# Growth constant for converting M₂Si to MSi

A layer of monosilicide MSi grows between the metal-rich silicide M₂Si and silicon by the reaction

$$\mathrm{M_2Si + Si \rightarrow 2\,MSi}.$$

The problems below derive its thickness $x(t)$ and apply the result to the second anneal of a fully silicided nickel gate, where M is Ni.

**Premises and conventions**

- The layers are planar, with constant cross-section, in the order M₂Si | MSi | Si. The coordinate $y$ runs from the M₂Si/MSi interface at $y=0$ to the MSi/Si interface at $y=x$.
- All three solids have fixed composition. $G_2$, $G_1$ and $G_{\rm S}$ are the Gibbs energies per formula unit of M₂Si, MSi and Si. Stress and interface energies are left out.
- $\Omega_1$ is the volume of one MSi unit, so MSi holds $c=1/\Omega_1$ atoms of each species per volume.
- $J_{\rm M}$ is the flux of M towards the silicon, and $J_{\rm Si}$ is the flux of Si towards the M₂Si. Both are measured relative to the MSi lattice and counted positive in these directions. No lattice sites are created or destroyed inside the layer.
- The reaction energy belongs to the reaction as written, with two MSi units on the right:

$$\Delta G_R = 2G_1-G_2-G_{\rm S}<0 .$$

## Problem 1: How much MSi does one transported atom create?

Find the rate at which MSi units form at each interface, per area, for given $J_{\rm M}$ and $J_{\rm Si}$.

**Solution.** At the M₂Si/MSi interface, let $r$ be the rate at which M₂Si units are consumed and $p$ the rate at which MSi units form. M atoms leave this interface and Si atoms arrive, so the two atom balances are

$$2r = p + J_{\rm M}, \qquad r + J_{\rm Si} = p .$$

Subtracting the second from the first gives $r = J_{\rm M}+J_{\rm Si}$, and then

$$p = J_{\rm M}+2J_{\rm Si}.$$

At the MSi/Si interface, let $s$ be the rate at which Si atoms are taken from the silicon and $q$ the rate at which MSi units form. Here M arrives and Si leaves:

$$J_{\rm M}=q, \qquad s = q+J_{\rm Si}.$$

The total rate of MSi formation is therefore

$$p+q = 2\,(J_{\rm M}+J_{\rm Si}).$$

Each transported atom creates two MSi units, whichever species it is. The location differs: an M atom makes one unit at each interface, while a Si atom makes both at the M₂Si side. The reaction as written proceeds at the rate $r=s=J_{\rm M}+J_{\rm Si}$, once per transported atom.

## Problem 2: What drives each species through the layer?

Both interfaces are in local equilibrium. Find the difference in chemical potential across MSi for M and for Si.

**Solution.** Where M₂Si and MSi coexist in equilibrium,

$$2\mu_{\rm M}+\mu_{\rm Si}=G_2, \qquad \mu_{\rm M}+\mu_{\rm Si}=G_1 .$$

Solving the pair gives, at $y=0$,

$$\mu_{\rm M}(0)=G_2-G_1, \qquad \mu_{\rm Si}(0)=2G_1-G_2 .$$

Where MSi and silicon coexist, $\mu_{\rm Si}=G_{\rm S}$ and $\mu_{\rm M}+\mu_{\rm Si}=G_1$. At $y=x$ this means

$$\mu_{\rm M}(x)=G_1-G_{\rm S}, \qquad \mu_{\rm Si}(x)=G_{\rm S}.$$

The drop for each species, taken along its own direction of travel, is

$$\mu_{\rm M}(0)-\mu_{\rm M}(x)=G_2+G_{\rm S}-2G_1=|\Delta G_R|,$$

$$\mu_{\rm Si}(x)-\mu_{\rm Si}(0)=G_{\rm S}-2G_1+G_2=|\Delta G_R|.$$

Both species see the full energy of the reaction as written. If a data table gives the energy released per MSi unit formed, $g=|\Delta G_R|/2$, that number has to be doubled before it is used as the drop.

## Problem 3: What are the fluxes?

Let each species drift down its own chemical-potential gradient with mobility $D_i/kT$, where $D_i$ is uniform across the layer. Cross-terms between the species are set to zero. Find $J_{\rm M}$ and $J_{\rm Si}$ at thickness $x$.

**Solution.** The flux in the $+y$ direction is concentration times mobility times force:

$$j_i=-\frac{cD_i}{kT}\frac{d\mu_i}{dy}.$$

The composition of MSi is fixed, so atoms do not accumulate inside the layer and each flux is independent of $y$. With uniform $c$ and $D_i$, each gradient is then constant, and the chemical potentials are straight lines between the interface values of Problem 2. Their slopes are $-|\Delta G_R|/x$ for M and $+|\Delta G_R|/x$ for Si. The two slopes add to zero, as $\mu_{\rm M}+\mu_{\rm Si}=G_1$ requires throughout MSi.

M therefore moves towards the silicon and Si towards the M₂Si, with

$$J_{\rm M}=\frac{cD_{\rm M}}{kT}\frac{|\Delta G_R|}{x},\qquad
J_{\rm Si}=\frac{cD_{\rm Si}}{kT}\frac{|\Delta G_R|}{x}.$$

An energy balance confirms the bookkeeping. Diffusion dissipates $(J_{\rm M}+J_{\rm Si})|\Delta G_R|$ per area and time. By Problem 1 the reaction proceeds at the rate $J_{\rm M}+J_{\rm Si}$ and releases $|\Delta G_R|$ each time, which is the same power. The equilibrium interfaces take no share of the driving energy.

## Problem 4: What is the growth law?

Combine the results for a layer that has thickness $x_0$ at $t=0$, at constant temperature.

**Solution.** Each MSi unit adds the volume $\Omega_1$, so

$$\frac{dx}{dt}=2\,\Omega_1(J_{\rm M}+J_{\rm Si}).$$

Inserting the fluxes and $c\,\Omega_1=1$ removes the volume:

$$\frac{dx}{dt}=\frac{2|\Delta G_R|}{kT}\,\frac{D_{\rm M}+D_{\rm Si}}{x}.$$

Separating the variables and integrating from $x_0$ to $x$ gives

$$\frac{x^2-x_0^2}{2}=\frac{2|\Delta G_R|}{kT}(D_{\rm M}+D_{\rm Si})\,t .$$

For a layer that starts at $x_0=0$,

$$\boxed{x^2=K\,t,\qquad K=\frac{4|\Delta G_R|}{kT}\,(D_{\rm M}+D_{\rm Si})}$$

The factor 4 has two sources: a 2 from the two MSi units per transported atom, and a 2 from integrating $x\,dx$. Expressed through the energy $g$ per MSi unit, the same constant reads $K=8g(D_{\rm M}+D_{\rm Si})/kT$.

## Problem 5: Which interface does the growing?

$K$ contains the sum of the diffusivities. Show that the position of the first MSi plane to form gives their ratio, for $x_0=0$.

**Solution.** Relative to the MSi lattice, the MSi/Si interface advances at the speed $\Omega_1 q=\Omega_1J_{\rm M}$. The distance from the first-formed plane to this interface is the time integral

$$\ell=\int_0^t\frac{D_{\rm M}|\Delta G_R|}{kT}\,\frac{dt'}{\sqrt{Kt'}}
=\frac{2D_{\rm M}|\Delta G_R|}{kT}\sqrt{\frac{t}{K}} .$$

Dividing by $x=\sqrt{Kt}$ and inserting $K$ gives

$$\frac{\ell}{x}=\frac{D_{\rm M}}{2(D_{\rm M}+D_{\rm Si})}.$$

If M alone moves, the first plane stays in the middle of the layer. If Si alone moves, it stays at the MSi/Si interface. A measured $\ell/x$ and a measured $K$ together fix both diffusivities once $|\Delta G_R|$ is known.

## Problem 6: Does the second anneal finish the gate?

After the first anneal, a model nickel gate consists of Ni₂Si on 40 nm of remaining silicon, which rests on the gate oxide. No NiSi is present yet. The second anneal holds 750 K for 30 s. The oxide takes no part in the reaction, and the gate keeps its cross-section.

The model uses these assumed parameters:

| Parameter | Assumed value |
|---|---|
| $\lvert\Delta G_R\rvert$ per reaction as written | 0.3 eV |
| $D_{\rm M}$ at the anneal temperature | 3 × 10⁻¹³ cm²/s |
| $D_{\rm Si}$ at the anneal temperature | 2 × 10⁻¹⁴ cm²/s |
| Volume per NiSi unit, $\Omega_1$ | 0.024 nm³ |
| Volume per Ni₂Si unit, $\Omega_2$ | 0.032 nm³ |
| Volume per Si atom, $\Omega_{\rm S}$ | 0.020 nm³ |

Find the Ni₂Si thickness that matches the silicon, the final NiSi thickness and the completion time.

**Solution.** *Thicknesses.* The reaction uses one Ni₂Si unit per Si atom and yields two NiSi units. For silicon thickness $h$,

$$h_2=\frac{\Omega_2}{\Omega_{\rm S}}h,\qquad x_f=\frac{2\Omega_1}{\Omega_{\rm S}}h .$$

The matching Ni₂Si layer is 64 nm thick and the finished NiSi gate is 96 nm high. The stack before the anneal measures 104 nm, so the model gate shrinks in height.

*Growth constant.* The ratio $|\Delta G_R|/kT$ is 4.64, and the sum of the diffusivities is 3.20 × 10⁻¹³ cm²/s. This gives $K$ = 594 nm²/s.

*Completion time.* Setting $x=x_f$ in the growth law gives

$$t_f=\frac{x_f^2}{K}=\frac{x_f^2\,kT}{4|\Delta G_R|(D_{\rm M}+D_{\rm Si})},$$

which is 15.5 s. The anneal is longer than this, so the model gate is fully converted.

Before completion, the remaining silicon is $h-x\,\Omega_{\rm S}/(2\Omega_1)$:

| Time (s) | NiSi thickness (nm) | Remaining Si (nm) |
|---|---|---|
| 2 | 34.5 | 25.6 |
| 5 | 54.5 | 17.3 |
| 10 | 77.1 | 7.88 |

By Problem 5, the first NiSi plane to form ends up 45 nm above the oxide.

The stoichiometric factor decides the outcome here. Counting one NiSi unit per transported atom would halve $K$ and predict 31.0 s, longer than the anneal, and the gate would wrongly be judged incomplete.

## Problem 7: How cold may a spot on the wafer be?

Let $D_{\rm M}+D_{\rm Si}$ follow $\exp(-E/kT)$ with an assumed activation energy $E$ of 1.6 eV, and keep $|\Delta G_R|$ constant. Find the completion time at a spot that is 10 K colder, and the lowest temperature at which the same anneal time still completes the gate of Problem 6.

**Solution.** Let $T_0$ be the set temperature and $t_f(T_0)$ the completion time found above. Since $t_f$ is proportional to $T/(D_{\rm M}+D_{\rm Si})$,

$$t_f(T)=t_f(T_0)\,\frac{T}{T_0}\exp\!\left[\frac{E}{k}\left(\frac1T-\frac1{T_0}\right)\right].$$

At the colder spot this gives 21.4 s, which still fits within the anneal.

The logarithmic slope is

$$\frac{d\ln t_f}{dT}=\frac1T-\frac{E}{kT^2}.$$

It is negative as long as $E>kT$, which holds at the set temperature and at every lower one. The completion time therefore rises steadily on cooling, and the condition $t_f(T)=t_{\rm anneal}$ has one solution below $T_0$. Solving it numerically gives 730 K, a margin of 20 K below the set temperature. A spot colder than this limit keeps unreacted silicon on the gate oxide when the anneal ends.

The completion time $t_f(T)$ is plotted against the spot temperature for the gate of Problem 6, with 40 nm of initial silicon, $|\Delta G_R|$ fixed at 0.3 eV and $E$ at 1.6 eV. It rises ever more steeply on cooling, from 15.5 s at the set temperature to the full anneal time of 30 s at 730 K. To the left of this crossing the curve lies above the anneal time, and the gate stays incomplete.

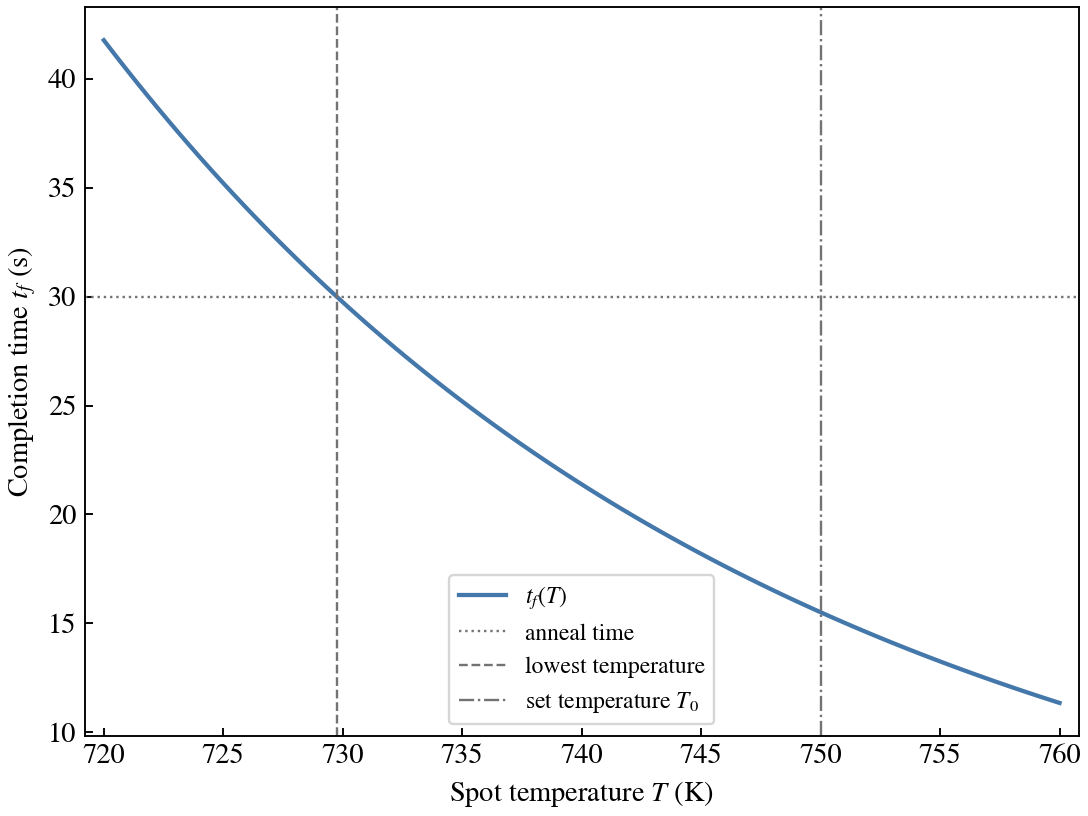

